# Jitter peaking in a second-order phase-locked loop

A clock-recovery repeater extracts a clock from incoming data and uses it to send the data on. Jitter on the incoming edges passes through the repeater's phase-locked loop. This guide derives which jitter frequencies leave larger than they entered, how large the gain becomes, and what ten such loops in series do. Cover the text below each **Predict** prompt until you have an answer.

## 1. Premises and conventions

Let $\theta_i(t)$ and $\theta_o(t)$ be the deviations of the input and recovered clock phases from the same uniformly advancing nominal phase, in radians. One unit interval (UI) is one clock period, or $2\pi$ radians. Voltages, currents and charges below are deviations from their values in lock.

The premises are:

1. The loop stays locked, and its response to phase deviations is linear.
2. The phase detector, averaged over the data transitions, delivers a current $I_c=K_d(\theta_i-\theta_o)$ with constant $K_d>0$. Sampling effects are left out of the model.
3. This current flows through a resistor $R>0$ in series with a capacitor $C>0$. The voltage $v$ across the pair controls the oscillator, whose input draws no current.
4. The oscillator obeys $\dot\theta_o=K_v v$ with constant $K_v>0$.
5. The loop adds no jitter of its own.

With $q$ the charge on the capacitor, the circuit equations are

$$
\dot q=K_d(\theta_i-\theta_o),\qquad
\dot\theta_o=K_v\left[RK_d(\theta_i-\theta_o)+\frac{q}{C}\right].
$$

**Predict.** The phase error is integrated on its way to $\theta_o$. How many times, and what does the resistor change?

The capacitor integrates the current and the oscillator integrates the voltage, so one path contains two integrations. The resistor adds a parallel path with one integration. For signals proportional to $e^{st}$, the open-loop gain is therefore

$$
L(s)=\frac{K_dK_v}{s}\left(R+\frac{1}{sC}\right)
=\frac{K_dK_vRs+K_dK_v/C}{s^2}.
$$

The two poles at $s=0$ make this a type-II loop. The resistor supplies its one zero.

## 2. The jitter transfer function

Define the natural angular frequency $\omega_n$ and the damping ratio $\zeta$ by

$$
\omega_n^2=\frac{K_dK_v}{C},\qquad 2\zeta\omega_n=K_dK_vR.
$$

Dividing the second definition by $2\omega_n$ gives

$$
\zeta=\frac{R}{2}\sqrt{K_dK_vC}.
$$

Since $\theta_o=L(\theta_i-\theta_o)$, the closed-loop transfer function is

$$
H(s)=\frac{\theta_o}{\theta_i}=\frac{L}{1+L}
=\frac{2\zeta\omega_ns+\omega_n^2}{s^2+2\zeta\omega_ns+\omega_n^2}.
$$

The two poles have sum $-2\zeta\omega_n<0$ and product $\omega_n^2>0$. If they are real, they have the same sign and are both negative. If they are complex conjugates, their common real part is $-\zeta\omega_n$. In both cases transients decay, and sinusoidal input jitter produces sinusoidal output jitter of the same frequency.

Put $s=i\omega$ and $x=\omega/\omega_n$. Dividing numerator and denominator by $\omega_n^2$ gives

$$
H=\frac{1+2i\zeta x}{(1-x^2)+2i\zeta x}.
$$

The jitter gain is $|H|$, the ratio of output to input phase amplitudes. It is also the ratio of the amplitudes in UI.

## 3. The band where jitter grows

**Predict.** Compare the numerator and denominator as points in the complex plane. Can a change of $\zeta$ alter which of them has the larger modulus?

It cannot, because their imaginary parts are equal. The larger modulus belongs to the number whose real part has the larger magnitude, and the real parts do not contain $\zeta$. Written out,

$$
|H|^2=\frac{1+4\zeta^2x^2}{(1-x^2)^2+4\zeta^2x^2},
$$

and subtracting 1 gives

$$
|H|^2-1=\frac{1-(1-x^2)^2}{(1-x^2)^2+4\zeta^2x^2}
=\frac{x^2(2-x^2)}{(1-x^2)^2+4\zeta^2x^2}.
$$

For $x>0$ and $\zeta>0$ the denominator is positive. The sign is therefore that of $2-x^2$:

$$
|H|>1\quad\Longleftrightarrow\quad 0<\omega<\sqrt2\,\omega_n .
$$

The gain equals 1 at $\omega=\sqrt2\,\omega_n$ and is below 1 at higher frequencies. At fixed $\omega_n$, damping changes the amount of amplification but leaves the edge of the band in place.

## 4. Where the gain peaks

The gain is 1 at both ends of the band and larger inside, so it has a maximum there. Let $u=x^2$ and $a=4\zeta^2$. Then

$$
|H|^2=G(u)=\frac{1+au}{(1-u)^2+au}.
$$

**Predict.** Does the maximum lie below, at or above the natural frequency? The sign of the slope at $u=1$ will decide.

By the quotient rule, the numerator of $G'(u)$ is

$$
a\left[(1-u)^2+au\right]-(1+au)\left[a-2(1-u)\right].
$$

The first product expands to $a-2au+au^2+a^2u$. The second, with its minus sign, gives $-a-a^2u+2-2u+2au-2au^2$. Their sum is $2-2u-au^2$, so that

$$
G'(u)=\frac{2-2u-au^2}{\left[(1-u)^2+au\right]^2}.
$$

The numerator decreases steadily for $u>0$, starting from 2. It therefore changes sign once, from positive to negative, and the zero is the global maximum. At $u=1$ the numerator equals $-a<0$. The peak thus lies below the natural frequency.

The positive root of $au^2+2u-2=0$ is

$$
u_p=\frac{\sqrt{1+2a}-1}{a}.
$$

Introduce

$$
r=\sqrt{1+2a}=\sqrt{1+8\zeta^2}>1 .
$$

Then $a=(r^2-1)/2=(r-1)(r+1)/2$, and the root becomes

$$
u_p=\frac{2}{r+1},\qquad
\omega_p=\omega_n\sqrt{\frac{2}{1+\sqrt{1+8\zeta^2}}}.
$$

## 5. The height of the peak

**Predict.** Insert $u_p$ into $G$. What simple form does the product $au_p$ take?

It is $au_p=r-1$, so the numerator of $G$ is $r$. Also $1-u_p=(r-1)/(r+1)$. Hence

$$
G(u_p)=\frac{r}{\dfrac{(r-1)^2}{(r+1)^2}+r-1}
=\frac{r(r+1)^2}{(r-1)\left[(r-1)+(r+1)^2\right]}.
$$

The square bracket is $r^2+3r=r(r+3)$. Cancelling $r$ gives

$$
G(u_p)=\frac{(r+1)^2}{(r-1)(r+3)}.
$$

Because $(r-1)(r+3)=(r+1)^2-4$, this can be written as $1/(1-u_p^2)$. The peak gain $P=|H|_{\max}$ is therefore

$$
P=\frac{r+1}{\sqrt{(r-1)(r+3)}}=\frac{1}{\sqrt{1-u_p^2}},
\qquad r=\sqrt{1+8\zeta^2}.
$$

As $\zeta$ rises, $r$ rises, $u_p$ falls and $P$ falls. Since $u_p>0$ at every finite $\zeta$, $P$ stays above 1.

Three damping ratios, $\zeta=1/2$, 1 and 2, are compared at the same natural frequency by plotting the jitter gain $|H|$ of one loop against $\omega/\omega_n$. With more damping the peak becomes lower and moves to a lower frequency, while all three curves cross $|H|=1$ at $\omega=\sqrt2\,\omega_n$. Above that frequency the order is reversed, and the loop with the most damping passes the most jitter.

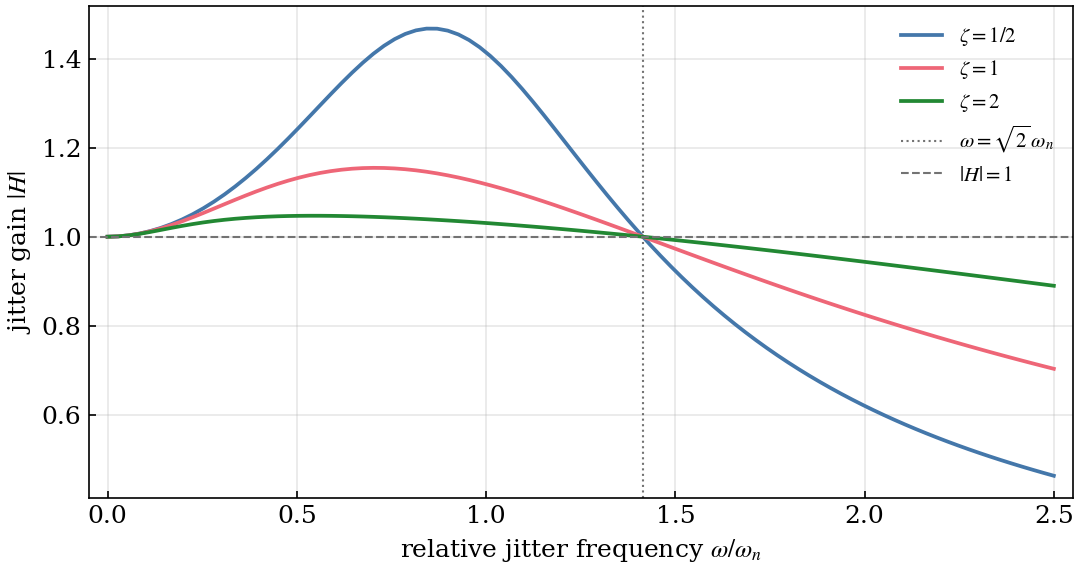

## 6. Large damping

**Predict.** Doubling a large damping ratio reduces the excess gain $P-1$. By what factor in the limit?

For small $u_p$, the binomial expansion gives

$$
P-1=\frac{u_p^2}{2}+O(u_p^4).
$$

From $\zeta^2=(r^2-1)/8$ and $u_p=2/(r+1)$,

$$
\zeta^2u_p^2=\frac{r^2-1}{8}\,\frac{4}{(r+1)^2}=\frac{r-1}{2(r+1)}\longrightarrow\frac12
\qquad(\zeta\to\infty).
$$

The remainder, multiplied by $\zeta^2$, tends to zero because $u_p\to0$. Thus

$$
\lim_{\zeta\to\infty}\zeta^2(P-1)=\frac14,
\qquad
P=1+\frac{1}{4\zeta^2}+o(\zeta^{-2}).
$$

The factor asked for is 4.

### The leading form is also a bound

**Predict.** Does $1+1/(4\zeta^2)$ lie above or below the true peak?

In terms of $r$, the leading form is

$$
1+\frac{1}{4\zeta^2}=1+\frac{2}{r^2-1}=\frac{r^2+1}{r^2-1}.
$$

Both it and $P$ are positive, so their squares can be compared. Multiplication by the positive factor $(r-1)^2(r+1)^2(r+3)$ turns the question into the sign of

$$
(r^2+1)^2(r+3)-(r+1)^4(r-1)=8r^2+4r+4 .
$$

The right side is positive. Consequently, for every $\zeta>0$,

$$
1<P<1+\frac{1}{4\zeta^2}.
$$

The simple expression therefore gives an upper limit on the peak at every damping ratio.

## 7. The same limit from the pole and the zero

For $\zeta>1$ the poles are real and distinct. Write them as $s=-p_1$ and $s=-p_2$, with

$$
p_{1,2}=\omega_n\left(\zeta\mp\sqrt{\zeta^2-1}\right),
$$

and write the zero as $s=-z$, with $z=\omega_n/(2\zeta)$. Then

$$
H(s)=\frac{1+s/z}{(1+s/p_1)(1+s/p_2)}.
$$

**Predict.** As frequency rises from zero, which corner is reached first: the zero or the slower pole?

Since $p_1p_2=\omega_n^2$,

$$
\frac{p_1}{z}=\frac{2\zeta}{\zeta+\sqrt{\zeta^2-1}}>1 .
$$

The corner of the zero comes first. The separation follows from the pole equation $p_1^2-2\zeta\omega_np_1+\omega_n^2=0$. Division by $\omega_n^2$ and use of $p_1/z=2\zeta p_1/\omega_n$ give

$$
\frac{p_1}{z}-1=\left(\frac{p_1}{\omega_n}\right)^2
=\frac{1}{\left(\zeta+\sqrt{\zeta^2-1}\right)^2}.
$$

Multiplied by $\zeta^2$, this tends to $1/4$. More damping brings the slower pole and the zero together in relative terms, and the relative gap has the same leading form as the excess gain. At finite damping the gap remains, and so does the peak.

## 8. A chain of repeaters

Connect $N$ identical repeaters so that the recovered clock of each one times the data sent to the next. Let the links add no jitter and have constant delays. A delay $\tau$ multiplies a phase component by $e^{-i\omega\tau}$, which has modulus 1.

**Predict.** Do the excess gains add, or do the gains multiply? Does the amplified band become narrower?

The output of one loop is the input of the next, so the gains multiply. With $\theta_0$ the phase entering the chain and $\theta_N$ the phase leaving it,

$$
\frac{|\theta_N|}{|\theta_0|}=|H(i\omega)|^N .
$$

Raising a positive number to the power $N$ preserves whether it is above or below 1. It also preserves the location of the maximum. The chain therefore amplifies the same band, $0<\omega<\sqrt2\,\omega_n$, and peaks at the same $\omega_p$. Its peak gain is $P^N$. At fixed $\zeta$ this grows without bound as $N$ increases, within the linear model.

Suppose the chain gain must stay below a limit $M>1$ at every frequency. The bound from Section 6 gives

$$
P^N<\left(1+\frac{1}{4\zeta^2}\right)^N .
$$

It is sufficient to make the right side no greater than $M$. Taking the $N$th root and solving for $\zeta$ yields

$$
\zeta\geq\zeta_M=\frac{1}{2\sqrt{M^{1/N}-1}} .
$$

This condition is sufficient rather than necessary, because $P$ lies strictly below the bound.

## 9. Numerical illustration: ten repeaters

Consider a model chain of 10 identical clock-recovery repeaters. The assumed loop parameters are:

| Quantity | Assumed value |
|---|---:|
| Detector gain $K_d$ | 10⁻⁵ A/rad |
| Oscillator gain $K_v$ | 6 × 10⁸ rad/(s V) |
| Resistance $R$ | 2000 Ω |
| Capacitance $C$ | 10⁻⁹ F |

The definitions give $\omega_n=$ 2.45 × 10⁶ rad/s and $\zeta=$ 2.45. The upper edge of the amplified band is at 551 kHz, and the peak is at 195 kHz.

**Predict.** The peak gain of one repeater is 1.033. Estimate the gain of the whole chain before reading on.

The chain gain is $P^{10}=$ 1.381. Sinusoidal input jitter with an amplitude of 0.05 UI at the peak frequency develops as follows:

| Repeaters passed | Jitter amplitude (UI) |
|---:|---:|
| 0 | 0.05 |
| 1 | 0.05164 |
| 5 | 0.05875 |
| 10 | 0.06904 |

The simple bound gives 1.042 for one repeater and 1.504 for the chain. Both values lie above the corresponding peak gains.

Now require the chain gain to stay below $M=$ 1.1. The sufficient damping is $\zeta_M=$ 5.11. Changing $R$ alone leaves $\omega_n$ unchanged, so the corresponding resistance is

$$
R_M=\frac{2\zeta_M}{\sqrt{K_dK_vC}},
$$

which equals 4172 Ω. The peak formula then gives a chain gain of 1.088, which meets the limit. Jitter is still amplified at every frequency between zero and 551 kHz, but for the same input amplitude the largest amplitude after ten repeaters is now 0.05439 UI.